\section*{Oxygen-dissociation contrast needed for catalytic selectivity}

\paragraph{Statement.}
During the O$_2$ step of Ru growth, a metal area (m, standing for Ru) and a dielectric area (d, standing for Al$_2$O$_3$) start free of atomic oxygen and receive the same O$_2$ fluence $\Phi$, in molecules per area. Let $s_{\mathrm m}>0$ and $s_{\mathrm d}>0$ be the probabilities that an incident molecule dissociates on the empty surface, and let both areas have site density $N_{\mathrm s}$. The step is called selective if the fractional oxygen coverages satisfy $\theta_{\mathrm m}\ge q$ and $\theta_{\mathrm d}\le\varepsilon$, with $0<\varepsilon<q<1$. If dissociation needs two empty sites whose occupations are independent, and if oxygen atoms neither leave an area nor react, a selective fluence exists if and only if
\begin{equation}
\frac{s_{\mathrm d}}{s_{\mathrm m}}\le r_{\max}=\frac{\varepsilon(1-q)}{q(1-\varepsilon)} .
\label{eq:bound}
\end{equation}
The selective fluences are then
\begin{equation}
\frac{N_{\mathrm s}}{2s_{\mathrm m}}\,\frac{q}{1-q}\le\Phi\le\frac{N_{\mathrm s}}{2s_{\mathrm d}}\,\frac{\varepsilon}{1-\varepsilon}.
\label{eq:window}
\end{equation}

\paragraph{Smallest model: cells of two sites.}
Each area consists of a very large number of identical cells with two sites each. A molecule that strikes a cell with both sites empty dissociates with probability $s_0$ ($s_{\mathrm m}$ or $s_{\mathrm d}$) and fills both sites. A molecule that strikes any other cell is reflected. After every small increment of fluence, the atoms are redistributed at random over the sites of their own area, at most one atom per site. This keeps $\theta$ unchanged and makes the two occupations in a cell independent.

\paragraph{Proof.}
The cell density is $N_{\mathrm s}/2$, so an increment $d\Phi$ brings $2\,d\Phi/N_{\mathrm s}$ molecules to each cell on average. Define
\begin{equation}
x=\frac{2s_0\Phi}{N_{\mathrm s}} .
\label{eq:x}
\end{equation}
Both sites are empty with probability $(1-\theta)^2$, and a dissociation raises the coverage of the cell from 0 to 1. Hence
\begin{equation}
\frac{d\theta}{dx}=(1-\theta)^2,\qquad \theta(0)=0 .
\label{eq:rate}
\end{equation}
Separation of variables gives
\begin{equation}
x=\int_0^{\theta}\frac{dt}{(1-t)^2}=\frac{\theta}{1-\theta},
\qquad
\theta=\frac{x}{1+x}.
\label{eq:coverage}
\end{equation}
The coverage increases with $x$. The metal condition is therefore $x_{\mathrm m}\ge q/(1-q)$, and the dielectric condition is $x_{\mathrm d}\le\varepsilon/(1-\varepsilon)$. Inserting \eqref{eq:x} turns these into the two limits in \eqref{eq:window}. A common fluence exists exactly when the lower limit does not exceed the upper one, which is \eqref{eq:bound}. At equality, one fluence remains.

\paragraph{Numbers.}
Take the targets $q=$ 0.9 and $\varepsilon=$ 0.05. Equation \eqref{eq:bound} then requires a contrast $s_{\mathrm m}/s_{\mathrm d}$ of at least 171. The model uses an assumed site density of 10 nm$^{-2}$, an assumed $s_{\mathrm m}=$ 0.2, and two assumed dielectrics, A with $s_{\mathrm d}=$ 0.001 and B with $s_{\mathrm d}=$ 0.002. These are parameters of the model, not measured properties of Ru or Al$_2$O$_3$.

The metal reaches its target at 225 nm$^{-2}$. Dielectric A reaches its ceiling at 263 nm$^{-2}$, so a selective window is open. Dielectric B reaches its ceiling at 132 nm$^{-2}$, before the metal is ready, so no selective fluence exists.

\paragraph{Comparison with the general statement.}
For a surface not divided into cells, the premises of the statement give the oxygen balance
\begin{equation}
N_{\mathrm s}\,d\theta=2s_0(1-\theta)^2\,d\Phi .
\label{eq:balance}
\end{equation}
With \eqref{eq:x} this is \eqref{eq:rate}. The two-site model thus reproduces the general bound for every $q$ and $\varepsilon$, without a correction for the cell size.

The redistribution is essential. If the atoms stay in their cells, every cell is either empty or full, and the empty fraction is $1-\theta$ instead of $(1-\theta)^2$. Then
\begin{equation}
\frac{d\theta}{dx}=1-\theta,\qquad
\theta=1-e^{-x},\qquad
\frac{s_{\mathrm d}}{s_{\mathrm m}}\le r_{\mathrm{fix}}=\frac{\ln(1-\varepsilon)}{\ln(1-q)} .
\label{eq:fixed}
\end{equation}
To compare the bounds, put $u=\theta/(1-\theta)$, so that $-\ln(1-\theta)=\ln(1+u)$. For $u>0$,
\begin{equation}
\frac{d}{du}\,\frac{\ln(1+u)}{u}
=\frac{1}{u^2}\left[\frac{u}{1+u}-\ln(1+u)\right]<0,
\label{eq:decrease}
\end{equation}
because $\ln(1+u)=\int_0^u dt/(1+t)>u/(1+u)$. Since $\varepsilon<q$, it follows that $r_{\max}<r_{\mathrm{fix}}$: independent occupations demand the larger contrast. For the present targets, fixed atoms require a contrast of 44.9.

The table gives the dielectric coverage at the fluence where the metal just reaches $q$, calculated separately for each rule.

\begin{center}
\begin{tabular}{lccc}
\hline
Dielectric & $s_{\mathrm m}/s_{\mathrm d}$ & $\theta_{\mathrm d}$, redistributed & $\theta_{\mathrm d}$, fixed \\
\hline
A & 200 & 0.0431 & 0.0114 \\
B & 100 & 0.0826 & 0.0228 \\
\hline
\end{tabular}
\end{center}

Dielectric A meets the ceiling under both rules. Dielectric B meets it with fixed atoms and exceeds it with redistributed atoms. The bound \eqref{eq:bound} therefore rests on the independence of the two occupations as well as on the need for two empty sites.

The dielectric coverage falls to the ceiling at a contrast of 44.9 with fixed atoms, but only at 171 with redistributed atoms. The curves give $\theta_{\mathrm d}$ at the fluence where the metal just reaches $q=$ 0.9, as a function of $s_{\mathrm m}/s_{\mathrm d}$, with the ceiling held at $\varepsilon=$ 0.05. Between the two marked contrasts, the dielectric meets its ceiling only if the atoms stay in their cells.

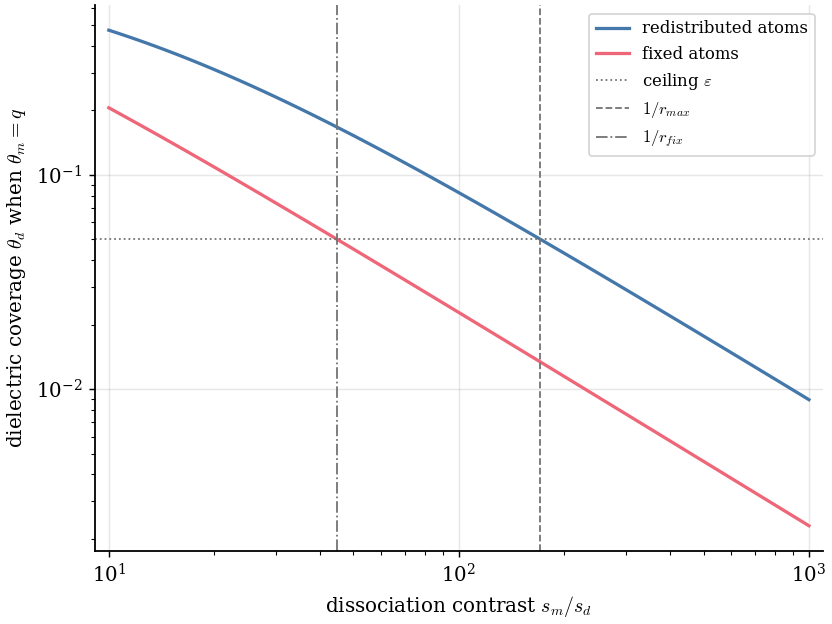

